OPTIMAL ATTENUATION FOR A WEAK RETURN UNDER FIRST-PHOTON PILE-UP

Result

A single-photon detector records the first detection in each laser cycle. An attenuator of transmission a, 0 ≤ a ≤ 1, acts equally on ambient light and return. For ambient rate b and a weak return at delay t, in a narrow time bin,

  a_opt = min(1, 1/(bt)).

This a maximises both the probability of recording the return and the signal-to-noise ratio (SNR) of its bin.

Conventions and common premises

- Each cycle starts at time 0 with the detector armed. The first detection ends the recording for that cycle.
- A candidate is a photon that would trigger the armed detector at a = 1. The attenuator passes each candidate independently with probability a. Ambient candidates form a Poisson process of uniform rate b > 0.
- The return falls in the bin from t to t + Δ, with t > 0. Its mean number of candidates per cycle is s > 0, independent of the ambient light.
- There are no dark counts, afterpulses or other detections that bypass the attenuator.
- m = bt is the mean number of ambient candidates before the bin.
- μ = s + bΔ is the mean number of candidates in the bin, and r = s/μ is the return's share.
- "Weak return, narrow bin" means μ → 0 at fixed r and m.
- p is the probability per cycle that the recorded detection lies in the bin. p_s is the probability that it lies there and comes from the return.
- N independent cycles are accumulated at fixed a. The bin count is then binomial, with mean Np and variance Np(1 − p).
- SNR = mean number of recorded return photons / standard deviation of the bin count:

  SNR = N p_s / √(N p (1 − p)), set to 0 at a = 0.

Derivation 1: survival equation and differentiation

Step 1. Survival up to the bin. Let S(u) be the probability of no detection up to time u. Before the bin an armed detector fires at rate ab, so

  dS/du = −ab S, S(0) = 1, hence S(t) = exp(−abt) = exp(−ma).

Step 2. First detection in the bin. Take the return's mean s as spread uniformly over the bin and its candidates as Poisson. The total firing rate in the bin is then aμ/Δ. With v the time since the start of the bin,

  p = exp(−ma) ∫₀^Δ (aμ/Δ) exp(−aμv/Δ) dv
    = exp(−ma) [1 − exp(−aμ)].

At every instant in the bin the return supplies the fraction r of the firing rate. Therefore p_s = r p.

Step 3. Maximise the detection probability. Since r does not depend on a, p_s and p peak together:

  dp/da = exp(−ma) [(m + μ) exp(−aμ) − m].

The square bracket falls steadily with a. It is positive below and negative above

  a₀ = ln(1 + μ/m)/μ.

If a₀ < 1, the maximum is at a₀. If a₀ ≥ 1, p rises over the whole permitted interval and the maximum is at a = 1. So at finite μ

  a_opt = min(1, ln(1 + μ/m)/μ).

Step 4. Maximise the SNR. Insert p_s = r p:

  SNR = r √N √(p/(1 − p)).

The derivative of p/(1 − p) with respect to p is 1/(1 − p)², which is positive. The SNR therefore increases with p, and its maximum lies at the same a_opt, even at finite μ.

Step 5. Take the limit. As μ → 0, ln(1 + μ/m)/μ → 1/m. Hence a_opt → min(1, 1/m) = min(1, 1/(bt)). ∎

Derivation 2: photon-by-photon selection and an inequality

Step 1. Condition on the candidates. Suppose K ambient candidates precede the bin and the bin holds one candidate. The attenuator passes each candidate independently with probability a. The candidate in the bin is recorded if it passes and all K earlier ones are blocked. The probability of this is

  a (1 − a)^K.

Step 2. Average over K. K is Poisson with mean m and independent of the bin's content:

  g(a) = Σ_K exp(−m) (m^K/K!) a (1 − a)^K
       = a exp(−m) exp[m(1 − a)]
       = a exp(−ma).

Step 3. Fill the bin. To first order the bin holds a single return candidate with probability s, and a single ambient candidate with probability bΔ. The corrections, and the probability of two or more candidates, are O(μ²). Thus

  p_s = s g(a) + O(μ²), p = μ g(a) + O(μ²).

The remainders are bounded by probabilities of candidate numbers at a = 1, so the bounds do not depend on a. As μ → 0,

  p_s/μ → r g(a), SNR/√(Nμ) → r √g(a).

Both limits are uniform on 0 ≤ a ≤ 1. For the SNR near a = 0 this follows from p_s ≤ p, which gives SNR/√(Nμ) ≤ √(p/[μ(1 − p)]), a bound that is small where g and μ are small. Uniform convergence carries the maximisers to the maximiser of the limit, provided that one is unique. Since √g increases with g, it remains to maximise g.

Step 4. Maximise without differentiating. Use exp(y) ≥ 1 + y, with equality at y = 0 alone.

Case m ≥ 1. Put y = ma − 1. Then ma ≤ exp(ma − 1), so

  g(a) = a exp(−ma) ≤ 1/(m e).

Equality requires a = 1/m, which is permitted because 1/m ≤ 1.

Case m < 1. Put y = a − 1. Then a ≤ exp(a − 1), so

  g(a)/g(1) = a exp[m(1 − a)] ≤ exp[−(1 − a)(1 − m)] ≤ 1.

Equality requires a = 1.

The maximiser is unique in both cases: a_opt = min(1, 1/m) = min(1, 1/(bt)). ∎

Step 4 of Derivation 2 is illustrated by g(a) = a exp(−ma), plotted against a for four fixed values of m. For m = 2 and m = 4 the curve peaks inside the permitted interval, at a = 1/m (vertical lines). For m = 1/2 and m = 1 it rises all the way to its maximum at a = 1.

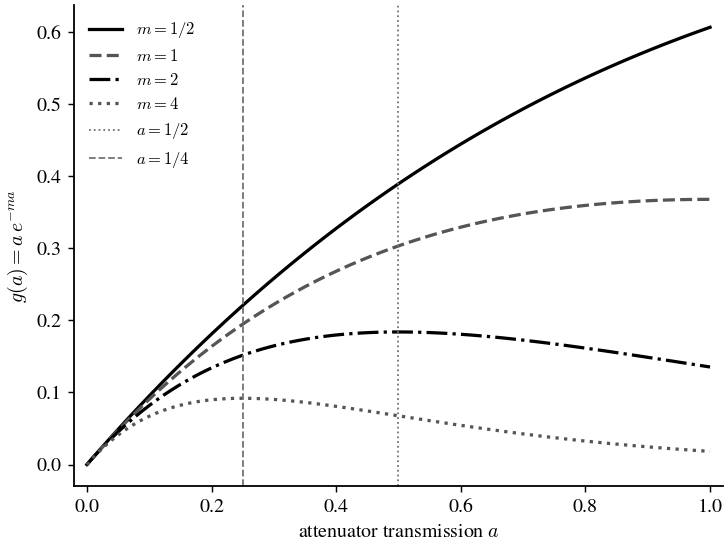

Worked case: target at 100 m

Take b = 10⁷ s⁻¹ at a = 1, and light travelling at the vacuum speed c.

  t = 2D/c = 667 ns
  m = bt = 6.67
  a_opt = 1/m = 0.1499

At this setting the mean number of ambient detections that would precede the return is ma = 1. The return finds the detector still armed with probability 1/e = 0.368. At a = 1 that probability is exp(−m) = 0.00127.

In the limit μ → 0, attenuation raises the return's detection probability over a = 1 by the factor

  g(1/m)/g(1) = exp(m − 1)/m = 43.5.

The SNR rises by the square root of this factor, 6.60.

A model with a finite bin: assumed s = 0.01 per cycle, assumed Δ = 1 ns and assumed N = 100000 cycles. Then μ = 0.0200 and r = 0.500. The finite-μ formula gives a_opt = 0.1497. The expressions of Derivation 1 give:

  a = 1/(2m) = 0.0749: return counts 45.4, SNR 4.77
  a = 1/m = 0.150: return counts 55.1, SNR 5.25
  a = 2/m = 0.300: return counts 40.5, SNR 4.50
  a = 1: return counts 1.25, SNR 0.792

Of these four settings, a = 1/m gives the most return counts and the highest SNR.

The attenuator should be left fully open when bt ≤ 1, that is, for target distances up to

  D = c/(2b) = 15.0 m.

A target at 10 m has m = 0.667, so a_opt = 1.

What each route assumes

Both routes use the common premises: a detector armed at the start of each cycle, one recorded detection per cycle, Poisson ambient light, independent passage of each candidate through the attenuator with the same probability a, no unattenuated counts, and independent cycles. Both take μ → 0 at fixed r and m to reach 1/(bt).

Derivation 1 further assumes
- Poisson return candidates, so that the firing rate at any instant does not depend on earlier candidates;
- a return spread uniformly over the bin, which makes p_s = r p hold at finite μ.
In exchange it gives the optimum at finite μ, and shows that detection probability and SNR share it there.

Derivation 2 further assumes
- a bin whose probability of two or more candidates is O(μ²), with single-candidate probabilities s and bΔ to first order.
It needs neither a Poisson return nor a particular pulse shape within the bin. Before the bin, the ambient light enters through its mean number m alone; the uniform rate turns m into bt.